# Why does the 3×3×3 recursion for periodic multipole lattice sums converge, and which Coulomb energy does it give?

**Question**

In the periodic fast multipole method, the distant images of the unit cell enter through lattice sums $S_{lm}$ of irregular solid harmonics. These are supposed to follow, without any Ewald splitting, from iterating

$$S=L^*+U(S)\otimes M^* .$$

Where does this equation come from, what are $L^*$, $M^*$ and $U$, and for which $l$ does the iteration converge?

Also, summing growing cubes of two-ion CsCl cells gives me a Madelung constant of 0.402, whereas Ewald's method gives 1.7627. I suspected the conditionally convergent $l=2$ sums, but they vanish by cubic symmetry. Where is the difference hiding?

**Answer**

The far part of the lattice consists of one shell of cells plus a threefold enlarged copy of itself, in which each point stands for a block of 27 cells. The recursion expresses this in multipoles. It contracts for $l>2$ and is marginal for $l=2$, which carries the dependence on the shape of the summation region. Your discrepancy is the energy $\tfrac{2\pi}3|\mathbf D|^2/V$, with $\mathbf D$ the cell dipole and $V$ the cell volume, by which a sum over cubes exceeds the Ewald ("tinfoil") energy even though its $l=2$ sums vanish.

## 1. Premises and conventions

Point charges $q_i$ sit at distinct positions $\mathbf r_i$ in a cubic cell of side $a$, repeated on a simple cubic lattice. The cell is neutral, $\sum_i q_i=0$, so its dipole $\mathbf D=\sum_i q_i\mathbf r_i$ is independent of the origin.

Lengths are in units of $a$, charges in units of $e$, and energies in units of $e^2/(4\pi\varepsilon_0a)$. Lattice vectors $\mathbf n$ are then integer triples, $V=1$, and the separations $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ obey $|\mathbf r_{ij}|\le\sqrt3$.

For a finite, inversion-symmetric set $W$ of cells containing the origin, define the energy of the central cell as

$$E(W)=\frac12\sum_{\mathbf n\in W}{\sum_{i,j}}'\frac{q_iq_j}{|\mathbf n-\mathbf r_{ij}|},\tag{1}$$

where the prime omits $i=j$ at $\mathbf n=0$. Let $K_t$ be the cube of lattice points with $|n_x|,|n_y|,|n_z|\le t$. Summation in *cubic order* means $E_{\rm cube}=\lim_{t\to\infty}E(K_t)$. The 27 points of $B=K_1$ form the near field.

The regular and irregular solid harmonics are

$$R_{lm}(\mathbf r)=\frac{r^lP_l^m(\cos\theta)\,e^{im\varphi}}{(l+m)!},\qquad I_{lm}(\mathbf r)=\frac{(l-m)!\,P_l^m(\cos\theta)\,e^{im\varphi}}{r^{l+1}} .$$

A bar denotes complex conjugation; the stars on $L^*$ and $M^*$ are labels. Negative orders follow from $R_{l,-m}=(-1)^m\overline{R_{lm}}$, and likewise for $I$. Both functions are zero for $|m|>l$ and have parity $(-1)^l$. In this normalisation the standard addition theorems read

$$\frac1{|\mathbf r-\mathbf s|}=\sum_{l,m}\overline{R_{lm}(\mathbf s)}\,I_{lm}(\mathbf r)\qquad(s<r),\tag{2}$$

$$R_{lm}(\mathbf r+\mathbf s)=\sum_{\lambda\le l}\sum_\kappa R_{\lambda\kappa}(\mathbf s)\,R_{l-\lambda,m-\kappa}(\mathbf r),\tag{3}$$

$$I_{lm}(\mathbf r-\mathbf s)=\sum_{\lambda,\kappa}\overline{R_{\lambda\kappa}(\mathbf s)}\,I_{l+\lambda,m+\kappa}(\mathbf r)\qquad(s<r).\tag{4}$$

## 2. Separating the cell from the lattice

Every lattice point outside $B$ has $n\ge2>\sqrt3$, so (2) applies to each far term of (1) with $\mathbf s=\mathbf r_{ij}$:

$$E(K_t)=E(B)+\frac12\sum_{l,m}C_{lm}\sum_{\mathbf n\in K_t\setminus B}I_{lm}(\mathbf n),\qquad C_{lm}=\sum_{i,j}q_iq_j\,\overline{R_{lm}(\mathbf r_{ij})}.\tag{5}$$

Apply (3) to $\mathbf r_i+(-\mathbf r_j)$ and use the parity of $R$. The double sum over charges factorises into the cell multipoles $Q_{lm}=\sum_iq_i\overline{R_{lm}(\mathbf r_i)}$:

$$C_{lm}=\sum_{\lambda\le l}\sum_\kappa(-1)^\lambda\,Q_{\lambda\kappa}\,Q_{l-\lambda,m-\kappa}.\tag{6}$$

Neutrality means $Q_{00}=0$. Hence $C_{00}=0$, and $C_{2m}$ reduces to products of two dipole components. The remaining factor in (5), the sum of $I_{lm}$, is a property of the lattice and is independent of the cell's contents.

## 3. The recursion

Every integer can be written in one way as a multiple of three plus a remainder $d\in\{-1,0,1\}$. Applying this to each component, every lattice point has a unique decomposition

$$\mathbf n=3\mathbf N+\mathbf d,\qquad\mathbf d\in B .$$

As $\mathbf N$ runs through $K_t$, the point $\mathbf n$ runs once through $K_{3t+1}$. Starting from $t_0=1$, the rule $t_{p+1}=3t_p+1$ gives $t_p=(3^{p+1}-1)/2$, a cube of $3^{p+1}$ cells on a side. Define

$$F_p=K_{t_p}\setminus B,\qquad S^{(p)}_{lm}=\sum_{\mathbf n\in F_p}I_{lm}(\mathbf n),\qquad S^{(0)}=0 .$$

Blocking maps $K_{t_p}$ onto $K_{t_{p+1}}$ and $B$ onto $K_4$. It therefore maps $F_p$ onto $K_{t_{p+1}}\setminus K_4$. What is missing from $F_{p+1}$ is the shell $F_1=K_4\setminus B$ of 702 cells, so

$$S^{(p+1)}_{lm}=L^*_{lm}+\sum_{\mathbf N\in F_p}\sum_{\mathbf d\in B}I_{lm}(3\mathbf N+\mathbf d),\qquad L^*_{lm}=\sum_{\mathbf n\in F_1}I_{lm}(\mathbf n).\tag{7}$$

Now expand each block about its centre. Since $d\le\sqrt3$ and $|3\mathbf N|\ge6$, theorem (4) applies with $\mathbf s=-\mathbf d$, and because $B=-B$ the sign of $\mathbf d$ drops out of the sum. Homogeneity gives $I_{lm}(3\mathbf N)=3^{-(l+1)}I_{lm}(\mathbf N)$. Thus

$$\sum_{\mathbf d\in B}I_{lm}(3\mathbf N+\mathbf d)=\sum_{\lambda,\kappa}M^*_{\lambda\kappa}\,3^{-(l+\lambda+1)}I_{l+\lambda,m+\kappa}(\mathbf N),\qquad M^*_{\lambda\kappa}=\sum_{\mathbf d\in B}\overline{R_{\lambda\kappa}(\mathbf d)} .\tag{8}$$

Here $M^*$ is the multipole expansion of 27 unit points. Summing (8) over the finite set $F_p$ reproduces $S^{(p)}$ on the right. With the definitions

$$U(S)_{lm}=3^{-(l+1)}S_{lm},\qquad(X\otimes M^*)_{lm}=\sum_{\lambda,\kappa}X_{l+\lambda,m+\kappa}\,M^*_{\lambda\kappa},$$

equation (7) becomes

$$\boxed{S^{(p+1)}=L^*+U\big(S^{(p)}\big)\otimes M^*}\tag{9}$$

Each step triples the side of the summed cube, with the same $L^*$ and $M^*$.

## 4. Convergence

Write the linear part of (9) as $TS=U(S)\otimes M^*$. Since $\lambda\ge0$, degree $l$ receives contributions from degrees $l+\lambda\ge l$, so $T$ is triangular in $l$. Its diagonal comes from $M^*_{00}=27$:

$$(TS)_{lm}=3^{2-l}S_{lm}+\sum_{\lambda\ge1}\sum_\kappa3^{-(l+\lambda+1)}M^*_{\lambda\kappa}\,S_{l+\lambda,m+\kappa}.\tag{10}$$

The factor $3^{2-l}$ is the product of $3^3$ times as many cells and a kernel smaller by $3^{-(l+1)}$.

**Degrees $l>2$.** Put $c_{lm}=\sqrt{(l-m)!\,(l+m)!}$. The bound $|P_l^m|\le\sqrt{(l+m)!/(l-m)!}$ gives $|I_{lm}|\le c_{lm}/r^{l+1}$ and $|R_{lm}|\le r^l/c_{lm}$. The layer $K_t\setminus K_{t-1}$ holds $24t^2+2\le26t^2$ points, each with $n\ge t$. The lattice sum therefore converges absolutely to a limit $S_{lm}$, with

$$\big|S_{lm}-S^{(p)}_{lm}\big|\le26\,c_{lm}\sum_{t>t_p}t^{1-l}\le\frac{26\,c_{lm}}{l-2}\,t_p^{\,2-l}.$$

Because $t_{p+1}>3t_p$, each step multiplies this bound by less than $3^{2-l}$.

To pass to the limit in (9), note that $c_{l+\lambda,m+\kappa}/c_{\lambda\kappa}\le(2l+2\lambda)^l$. Each term of (8) is then at most $27\,(2l+2\lambda)^l(\sqrt3/6)^\lambda\,|3\mathbf N|^{-l-1}$, which is summable over $\lambda$, $\kappa$ and $\mathbf N$ for $l>2$. Dominated convergence gives

$$S=L^*+U(S)\otimes M^*\qquad(l>2).\tag{11}$$

If the degrees are cut off at $l_{\max}$, the map $T$ on $3\le l\le l_{\max}$ is a finite triangular matrix with eigenvalues $3^{2-l}<1$. The truncated iteration then converges to a unique fixed point from any start. That point also follows by back substitution, working down from $l_{\max}$:

$$S_{lm}=\frac{1}{1-3^{2-l}}\left[L^*_{lm}+\sum_{\lambda=1}^{l_{\max}-l}\sum_\kappa3^{-(l+\lambda+1)}M^*_{\lambda\kappa}\,S_{l+\lambda,m+\kappa}\right].\tag{12}$$

**Degrees $l\le2$.** The diagonal factors are 9, 3 and 1 for $l=0,1,2$, so there is no contraction. By triangularity these degrees do not feed the higher ones. The sum for $l=0$ diverges, but in (5) it multiplies $C_{00}=0$ at every finite $t$. The other two are settled by symmetry.

**Cubic symmetry.** The sets $B$ and $F_p$ have the full symmetry of the cube, which constrains $M^*$, $L^*$ and $S^{(p)}$ alike:

- Inversion removes all odd $l$.
- The fourfold axis along $z$ removes every $m$ that is not a multiple of 4.
- The mirror $y\to-y$ makes the remaining components real, and thus equal for $m$ and $-m$.
- The component $l=2$, $m=0$ contains the factor $2z^2-x^2-y^2$, which sums to zero under permutation of the axes.

So $S^{(p)}_{2m}=0$ at every step, and the lowest degree that contributes to the energy is $l=4$, with contraction factor $1/9$. The degree-$l$ part of (2) is bounded by $s^l/r^{l+1}$, and in (5) $s/r\le\sqrt3/2$. The terms with $l\ge4$ thus converge absolutely in $l$ and $\mathbf n$ together, and

$$E_{\rm cube}=E(B)+\frac12\sum_{l=4,6,\dots}\sum_mC_{lm}S_{lm}.\tag{13}$$

## 5. The marginal degree carries the shape

For $l=2$ the diagonal factor in (10) is 1, so $S_{2m}$ cancels from its own fixed-point equation. That equation leaves it undetermined, and the order of summation has to supply its value.

To find that value for another order, sum over a centred rectangular box aligned with the axes and growing at fixed proportions. Compare it with an inscribed cube $K_t$ that grows with it. The region between them holds $O(t^3)$ cells at distances of at least $t$. There $l=0$ drops out by neutrality, odd $l$ by inversion, and the degrees $l\ge4$ contribute $O(t^{-2})$. This leaves the second-order Taylor term of $1/|\mathbf n-\mathbf r|$. Its mixed derivatives cancel by the mirror symmetries of the region, so it reduces to

$$\frac12\sum_{\nu=x,y,z}r_\nu^2\;\partial_\nu^2\frac1n .$$

The function $\partial_\nu^2(1/n)$ is homogeneous of degree $-3$. After rescaling by $t$, its lattice sum is a Riemann sum for an integral over a fixed region that excludes the origin. Integrating along $\nu$ leaves $\partial_\nu(1/n)=-n_\nu/n^3$ on the faces normal to that axis, and the integral of $|n_\nu|/n^3$ over a face is the solid angle that the face subtends at the centre.

Call this angle $\Omega_\nu$ for one face of the box. For a face of the cube it is $4\pi/6=2\pi/3$. With two faces of each,

$$\sum_{\mathbf n\in\text{box}\setminus K_t}\partial_\nu^2\frac1n\;\longrightarrow\;\frac{4\pi}3-2\Omega_\nu .\tag{14}$$

For instance, $I_{20}=\partial_z^2(1/r)$, so the box has $S_{20}=4\pi/3-2\Omega_z$.

Expanding the square and using neutrality gives

$$\frac12\sum_{i,j}q_iq_j\,(r_{i\nu}-r_{j\nu})^2=-D_\nu^2 .\tag{15}$$

Inserting (14) and (15) in (1),

$$E_{\rm box}-E_{\rm cube}=\sum_\nu\Big(\Omega_\nu-\frac{2\pi}3\Big)D_\nu^2 .\tag{16}$$

The six faces fill the full solid angle, so $\sum_\nu\Omega_\nu=2\pi$ and the three coefficients add to zero. The $l=2$ sums thus supply a traceless quadratic form in $\mathbf D$. An isotropic term proportional to $|\mathbf D|^2$ cannot come from them.

## 6. The offset from tinfoil

The tinfoil energy is defined through the periodic potential $\psi$ that solves

$$\nabla^2\psi=-4\pi\sum_{\mathbf n}\delta(\mathbf r-\mathbf n)+4\pi .$$

The constant on the right removes the zero wave vector from the source. With $\xi=\lim_{r\to0}(\psi-1/r)$,

$$E_{\rm tin}=\frac12\sum_{i\ne j}q_iq_j\,\psi(\mathbf r_{ij})+\frac\xi2\sum_iq_i^2=\frac12\sum_{i\ne j}q_iq_j\,[\psi(\mathbf r_{ij})-\xi].\tag{17}$$

The second form uses neutrality, $\sum_iq_i^2=-\sum_{i\ne j}q_iq_j$. The same identity turns (1) into

$$E(K_t)=\frac12\sum_{i\ne j}q_iq_j\,\phi_t(\mathbf r_{ij}),\qquad\phi_t(\mathbf r)=\sum_{\mathbf n\in K_t}\frac1{|\mathbf n-\mathbf r|}-\sum_{\mathbf n\in K_t,\ \mathbf n\ne0}\frac1n .\tag{18}$$

For $\mathbf r$ in a bounded set, the expansion of a distant cubic layer in $\phi_t$ starts at $l=4$ and is $O(t^{-3})$. The layers therefore sum uniformly, and $\phi_t$ has a limit $\phi$. It is harmonic apart from a unit Coulomb singularity at each lattice point, and $\phi-1/r\to0$ at the origin.

To compare $\phi$ with $\psi$, move $\mathbf r$ by one lattice vector $\mathbf e_z$. This is equivalent to adding the plane $n_z=-t-1$ to the cube and removing the plane $n_z=t$. With $h=t+\tfrac12$, $u=z+\tfrac12$ and $\rho^2=(n_x-x)^2+(n_y-y)^2$,

$$\phi_t(\mathbf r+\mathbf e_z)-\phi_t(\mathbf r)=\sum_{|n_x|,|n_y|\le t}\left[\frac1{\sqrt{\rho^2+(h+u)^2}}-\frac1{\sqrt{\rho^2+(h-u)^2}}\right].$$

The bracket equals $-2uh/(\rho^2+h^2)^{3/2}+O(h^{-4})$, and there are $O(h^2)$ terms, so the remainder vanishes in the limit. The sum of $h/(\rho^2+h^2)^{3/2}$ is a Riemann sum for the solid angle of a cube face, $2\pi/3$. Hence

$$\phi(\mathbf r+\mathbf e_z)-\phi(\mathbf r)=-\frac{4\pi}3\Big(z+\frac12\Big)=-\frac{2\pi}3\big[(z+1)^2-z^2\big].$$

The same holds along $x$ and $y$, so $\phi+\tfrac{2\pi}3r^2$ is periodic. Since $\nabla^2(\tfrac{2\pi}3r^2)=4\pi$, it obeys the same Poisson equation as $\psi$. The difference of the two is periodic and harmonic, and therefore constant by Liouville's theorem. The limit $r\to0$ fixes the constant:

$$\psi(\mathbf r)-\xi=\phi(\mathbf r)+\frac{2\pi}3r^2 .\tag{19}$$

The term in $r^2$ is not harmonic, which is why no expansion in solid harmonics contains it. Insert (19) in (17) and use (15) and (18):

$$\boxed{E_{\rm cube}=E_{\rm tin}+\frac{2\pi}3\,\frac{|\mathbf D|^2}{V}}\tag{20}$$

The volume has been restored here in Gaussian form; in SI units the last term is $|\mathbf D|^2/(6\varepsilon_0V)$. Combining (20) with (16) gives $E_{\rm box}=E_{\rm tin}+\sum_\nu\Omega_\nu D_\nu^2/V$. These results hold for a neutral cell of point charges on a simple cubic lattice, with the energy defined by (1).

The plot below shows the excess $E_{\rm box}-E_{\rm tin}$, in units of $|\mathbf D|^2/V$, for a box with a square base and a height along $z$ of $\gamma$ times its width. A dipole along $z$ gives $\Omega_z$, which falls from $2\pi$ for a slab to zero for a needle, while a dipole along $x$ gives $\Omega_x$, which rises from zero to $\pi$; the curves cross at the cube, where the $l=2$ sums vanish but the offset $2\pi/3$ remains. A dipole along the cell's body diagonal, as in CsCl, weights the three angles equally and keeps this offset for every $\gamma$.

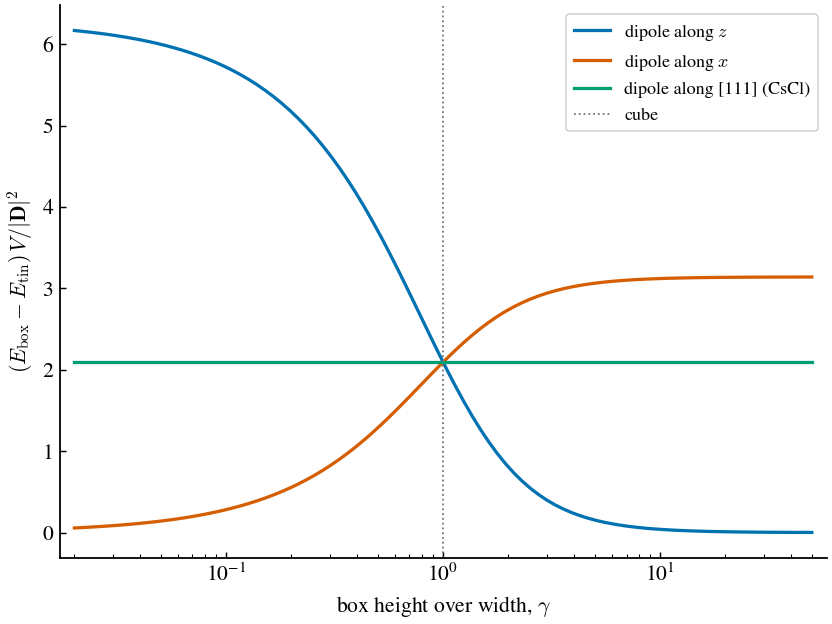

Because $\psi$ is periodic, $E_{\rm tin}$ is unchanged when a charge is reassigned to another cell, whereas $\mathbf D$ changes. The Madelung constant is therefore defined from $E_{\rm tin}$.

## 7. CsCl from its cell multipoles

Model the crystal by point charges $+Ze$ at the origin and $-Ze$ at $\mathbf b=(\tfrac12,\tfrac12,\tfrac12)$, with the assumed charge number $Z$ = 1. The nearest-neighbour distance is $b=\sqrt3/2$, and the Madelung constant $\alpha$ is defined by $E_{\rm tin}=-\alpha/b$.

The cell multipoles are $Q_{lm}=-\overline{R_{lm}(\mathbf b)}$ for $l\ge1$. For even $l>0$, (5) or (6) gives $C_{lm}=-2\overline{R_{lm}(\mathbf b)}$. The dipole has $|\mathbf D|^2=3/4$, so the offset in (20) is $\pi/2$. Equations (13) and (20) become

$$\alpha=\frac{\sqrt3}2\Big[\frac\pi2-E(B)-\sum_{l=4,6,\dots}E_l\Big],\qquad E_l=-\sum_m\overline{R_{lm}(\mathbf b)}\,S_{lm}.\tag{21}$$

Counting the like and unlike pairs in the near field,

$$E(B)=6+\frac{12}{\sqrt2}+\frac8{\sqrt3}-\frac{16}{\sqrt3}-\frac{24}{\sqrt{11}}-\frac{12}{\sqrt{19}}-\frac2{\sqrt{27}},$$

which equals -0.507682.

Choose $l_{\max}=10$. Besides $M^*_{00}=27$, the block moments needed are $M^*_{40}$ = −1.3125, $M^*_{44}$ = −0.09375, $M^*_{60}$ = 0.040625 and $M^*_{64}$ = −0.0203125. Summing $L^*$ over $F_1$ and solving (12) gives:

| $l$ | $L^*_{l0}$ | $S_{l0}$ | $S_{l4}$ | $S_{l8}$ | $E_l$ |
|---|---|---|---|---|---|
| 4 | 2.5078 | 2.8111 | 14.056 | – | 0.043924 |
| 6 | 0.54170 | 0.54687 | −3.8281 | – | -0.000570 |
| 8 | 121.59 | 121.76 | 121.76 | 7914.2 | -0.000283 |
| 10 | 311.80 | 311.85 | −686.07 | −11663 | 0.000032 |

Adding the last column to $E(B)$ gives $E_{\rm cube}$ = -0.46458. Multiplied by $-b$, this is the 0.402 in your question. Subtracting $\pi/2$ first gives $E_{\rm tin}$ = -2.03538 and

**$\alpha$ = 1.76269.**

Iterating the truncated recursion (9) from zero and using $S^{(p)}$ in (21) shows the approach to this value:

| Step $p$ | Cells per side | $\alpha$ from (21) |
|---|---|---|
| 0 | $3^1$ | 1.800015 |
| 1 | $3^2$ | 1.766786 |
| 2 | $3^3$ | 1.763142 |
| 3 | $3^4$ | 1.762737 |
| 4 | $3^5$ | 1.762692 |
| fixed point | $\infty$ | 1.762686 |

From step 3 to step 4 the distance to the fixed point shrinks by a factor of 9.00, in agreement with the eigenvalue $1/9$ of $l=4$.

For an independent value, Ewald's splitting of (17), with a parameter $\eta>0$ and integer triples $\mathbf k$, reads

$$E_{\rm tin}=\sum_{\mathbf n\ne0}\frac{\operatorname{erfc}(\eta n)}n-\sum_{\mathbf n}\frac{\operatorname{erfc}(\eta|\mathbf n-\mathbf b|)}{|\mathbf n-\mathbf b|}-\frac{2\eta}{\sqrt\pi}+\sum_{\mathbf k\ne0}\frac{1-(-1)^{k_x+k_y+k_z}}{\pi k^2}\,e^{-\pi^2k^2/\eta^2}.$$

Taking $\eta$ = 2 and keeping the vectors $\mathbf n$, $\mathbf n-\mathbf b$ and $\mathbf k$ whose components are at most $5/2$ in magnitude gives $\alpha$ = 1.762675. The multipole result with $l_{\max}=10$ differs from this by 1.2 × 10⁻⁵.

With the compiled CsCl lattice constant $a$ = 4.123 Å (listed by Wikipedia), the nearest-neighbour distance is 3.571 Å. The point-charge model then has a Madelung energy of −7.109 eV per ion pair. The sum over cubes of two-ion cells gives −1.623 eV, higher by the dipole term of 5.486 eV.